Dear colleague,

You asked how wide to cut the channels of the dielectric liquid cooler for your graphics processor when the pump sets the budget. I have put the question as a problem with all its data, followed by a solution that you can rerun with other numbers.

\section*{Problem}

A graphics processor releases $\Phi=300$~W uniformly over the base of a cooler. The base has length $L=20$~mm along the flow and breadth $B=30$~mm across it. Parallel channels of width $w$ and height $H=0.5$~mm are separated by upright fins, and the channels take up the fraction $\varphi=0.5$ of the breadth. The hydraulic pumping power per base area is held at $P=0.1$~W/cm$^2$.

The coolant is a model dielectric liquid with constant, assumed properties:
\begin{itemize}
\item density $\rho=1600$~kg/m$^3$,
\item specific heat $c=1100$~J/(kg\,K),
\item thermal conductivity $k=0.065$~W/(m\,K),
\item viscosity $\mu=1.0$~mPa\,s.
\end{itemize}
The fins have an assumed conductivity $k_{\mathrm f}=400$~W/(m\,K). The model counts the flow as laminar below an assumed Reynolds number of 1000, formed with the hydraulic diameter $2w$.

Find the width $w_*$ that minimizes the temperature rise of the base at the outlet above the liquid inlet. Give that rise, the flow rate and the pressure drop. Then find what a channel cut to $4/5$ or $5/4$ of the best width would cost at the same $P$ and $\varphi$.

\section*{Premises}

The liquid stays single-phase. Each channel is treated as a gap between two wide parallel plates, with developed laminar flow and a developed temperature profile. The fins are at the local base temperature over their whole height, and their side faces pass all the heat to the liquid. Heat is not conducted along the flow direction, in either solid or liquid. The pumping power covers the friction in the channels. I check the fins and the thermal development at the end.

\section*{Solution}

\textbf{1. Velocity at fixed pumping power.} Let $u$ be the mean velocity. Integrating the parabolic velocity profile across the gap gives the pressure drop
\begin{equation}
\Delta p=\frac{12\mu L u}{w^2}.
\label{eq:dp}
\end{equation}
The open cross-section is $\varphi BH$, so the volume flow is $Q=\varphi BHu$. The pumping power per base area is therefore
\begin{equation}
P=\frac{Q\,\Delta p}{LB}=\frac{12\mu\varphi H u^2}{w^2}.
\label{eq:P}
\end{equation}
Solving for the velocity gives
\begin{equation}
u=\frac{w}{\tau},\qquad \tau=\sqrt{\frac{12\mu H\varphi}{P}} .
\label{eq:u}
\end{equation}
The quantity $\tau$ is a time, and it does not contain the width. At fixed pumping power the velocity is thus proportional to $w$. For your cooler $\tau=0.0548$~ms.

\textbf{2. Caloric resistance.} The heat flux at the base is $q=\Phi/(LB)=50$~W/cm$^2$. From inlet to outlet the liquid warms by $\Phi/(\rho cQ)$. Dividing this by $q$ gives a resistance referred to base area,
\begin{equation}
R_{\mathrm{cal}}=\frac{L}{\rho c\,\varphi H u}=\frac{L\tau}{\rho c\,\varphi H}\,\frac1w .
\label{eq:cal}
\end{equation}

\textbf{3. Convective resistance.} Let $q_{\mathrm w}$ be the flux through a fin face and $\eta$ the distance from the channel's midplane divided by $w/2$. The velocity profile is $\frac32u(1-\eta^2)$. With uniform $q_{\mathrm w}$ on both faces, the energy equation gives
\begin{equation}
T_{\mathrm w}-T(\eta)=\frac{q_{\mathrm w}w}{16k}\left(5-6\eta^2+\eta^4\right).
\label{eq:profile}
\end{equation}
Weighting this with the velocity gives the difference between the wall and the mixed liquid, $\frac{17}{70}\,q_{\mathrm w}w/k$. The Nusselt number based on $2w$ follows as
\begin{equation}
\mathrm{Nu}=\frac{2w\,h}{k}=\frac{140}{17},
\label{eq:Nu}
\end{equation}
where $h$ is the heat transfer coefficient. One channel and one fin occupy a breadth $w/\varphi$ and offer two faces of height $H$. The wetted area per base area is $2H\varphi/w$, hence
\begin{equation}
R_{\mathrm{conv}}=\frac{w}{2H\varphi h}=\frac{w^2}{\mathrm{Nu}\,k H\varphi}.
\label{eq:conv}
\end{equation}

\textbf{4. The best width.} The base is warmer than the local liquid by $qR_{\mathrm{conv}}$, and the liquid is warmest at the outlet. The rise to be minimized is $q(R_{\mathrm{cal}}+R_{\mathrm{conv}})$. The first resistance varies as $w^{-1}$ and the second as $w^2$, so setting the derivative of their sum to zero gives
\begin{equation}
-\frac{R_{\mathrm{cal}}}{w}+\frac{2R_{\mathrm{conv}}}{w}=0
\quad\Longrightarrow\quad
R_{\mathrm{cal}}=2R_{\mathrm{conv}} .
\label{eq:two}
\end{equation}
Both terms are convex functions of $w>0$, so this stationary point is the minimum. Inserting \eqref{eq:cal} and \eqref{eq:conv} yields
\begin{equation}
w_*^3=\frac{\mathrm{Nu}\,kL}{2\rho c}\sqrt{\frac{12\mu H\varphi}{P}} .
\label{eq:w}
\end{equation}
The first factor has the unit m$^3$/s and the root has the unit s, so the right side is a volume. With your data,
\begin{equation}
w_*=\left[\left(3.04~\mathrm{mm^3/s}\right)
\left(0.0548~\mathrm{ms}\right)\right]^{1/3}
=55.0~\mu\mathrm{m}.
\end{equation}
Since $\varphi$ is fixed, the fins have the thickness $t=w_*(1-\varphi)/\varphi=55.0~\mu$m.

\textbf{5. Temperatures and flow.} At this width
\begin{align}
R_{\mathrm{cal}}&=0.452~\mathrm{K\,cm^2/W},\\
R_{\mathrm{conv}}&=0.226~\mathrm{K\,cm^2/W}.
\end{align}
Multiplied by $q$, they give a liquid warming of 22.6~K and a wall-to-liquid difference of 11.3~K. The base at the outlet is therefore 33.9~K above the inlet liquid.

Equation \eqref{eq:u} gives $u=1.00$~m/s. The volume flow is $Q=7.53$~cm$^3$/s, and \eqref{eq:dp} gives $\Delta p=79.6$~kPa. Their product is the hydraulic power, 0.600~W, which agrees with $PLB$. The Reynolds number $2\rho uw_*/\mu=177$ lies below the model's laminar limit.

\textbf{6. A channel cut off size.} Write $w=sw_*$ and keep $P$ and $\varphi$ fixed. The caloric part scales as $1/s$ and the convective part as $s^2$. With their ratio of two at $s=1$, the total becomes
\begin{equation}
\frac{R(s)}{R(1)}=\frac13\left(\frac2s+s^2\right).
\label{eq:off}
\end{equation}
The pressure drop scales as $1/s$, because $u$ scales as $s$ in \eqref{eq:dp}. The three cuts compare as follows.

\begin{center}
\begin{tabular}{lccc}
 & $s=4/5$ & $s=1$ & $s=5/4$\\
\hline
Width ($\mu$m) & 44.0 & 55.0 & 68.8\\
Liquid warming (K) & 28.3 & 22.6 & 18.1\\
Wall to liquid (K) & 7.24 & 11.3 & 17.7\\
Total rise (K) & 35.5 & 33.9 & 35.8\\
Pressure drop (kPa) & 99.5 & 79.6 & 63.7
\end{tabular}
\end{center}

The narrow cut raises the total by 4.7\% and the wide cut by 5.4\%. The wide cut also needs the smaller pressure drop, at the price of a larger flow.

Step 6 is drawn here for a continuous range of widths: the base's temperature rise at the outlet and its two parts, at fixed $P=0.1$~W/cm$^2$ and $\varphi=0.5$, with the other data as in the problem. Between the two off-size cuts the total stays close to its minimum, because the falling liquid warming largely offsets the growing wall-to-liquid difference.

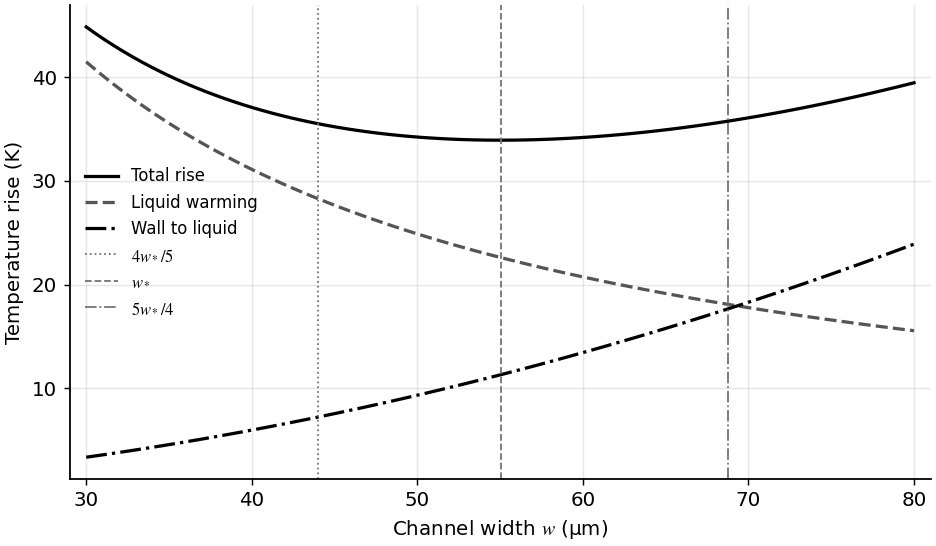

\section*{Two checks on the premises}

\textbf{Fins.} Let $\theta$ be the excess of the fin temperature over the local mixed liquid, and $z$ the height above the base. With the same $h$ at every height, the fin obeys $k_{\mathrm f}t\,\theta''(z)=2h\theta$. With no heat leaving through its top, its efficiency is
\begin{equation}
\varepsilon=\frac{\tanh(mH)}{mH},\qquad
m^2=\frac{2h}{k_{\mathrm f}t}=\frac{\mathrm{Nu}\,k\,\varphi}{k_{\mathrm f}(1-\varphi)w_*^2}.
\label{eq:fin}
\end{equation}
Here $mH=0.332$ and $\varepsilon=0.965$. Dividing the convective part by $\varepsilon$ at unchanged width raises it from 11.3~K to 11.7~K.

\textbf{Thermal development.} Let the liquid enter at uniform temperature with the parabolic velocity profile already formed, and let $q_{\mathrm w}$ be uniform from the inlet on. The deviation from the developed temperature is a sum of terms $Y(\eta)\exp(-\beta^2\xi)$, where $x$ is the distance from the inlet and
\begin{equation}
\xi=\frac{4kx}{\rho c\,u w^2},\qquad
Y''+\tfrac32\beta^2(1-\eta^2)Y=0,\qquad Y'(\pm1)=0 .
\label{eq:dev}
\end{equation}
The constant term, $\beta=0$, is absent because the developed solution already satisfies the energy balance. The uniform inlet temperature excites even functions $Y$. Diagonalization in even powers of $\eta$ up to $\eta^{10}$ gives the lowest remaining value $\beta^2=12.3$. At the outlet of the optimal channel, \eqref{eq:u} and \eqref{eq:w} reduce $\xi$ to $8/\mathrm{Nu}$, whatever the liquid and the dimensions. The slowest term has then shrunk by the factor $\exp(-11.9)$, so the developed Nusselt number is justified at the point where the base temperature is evaluated. Since $\xi$ at the outlet varies as $w^{-3}$, the factor for the wide cut is $\exp(-6.09)$.

For the model liquid, then, the drawing should read $w_*=55.0~\mu$m, with a calculated base rise of 33.9~K for ideal fins and 34.3~K with the fin efficiency included.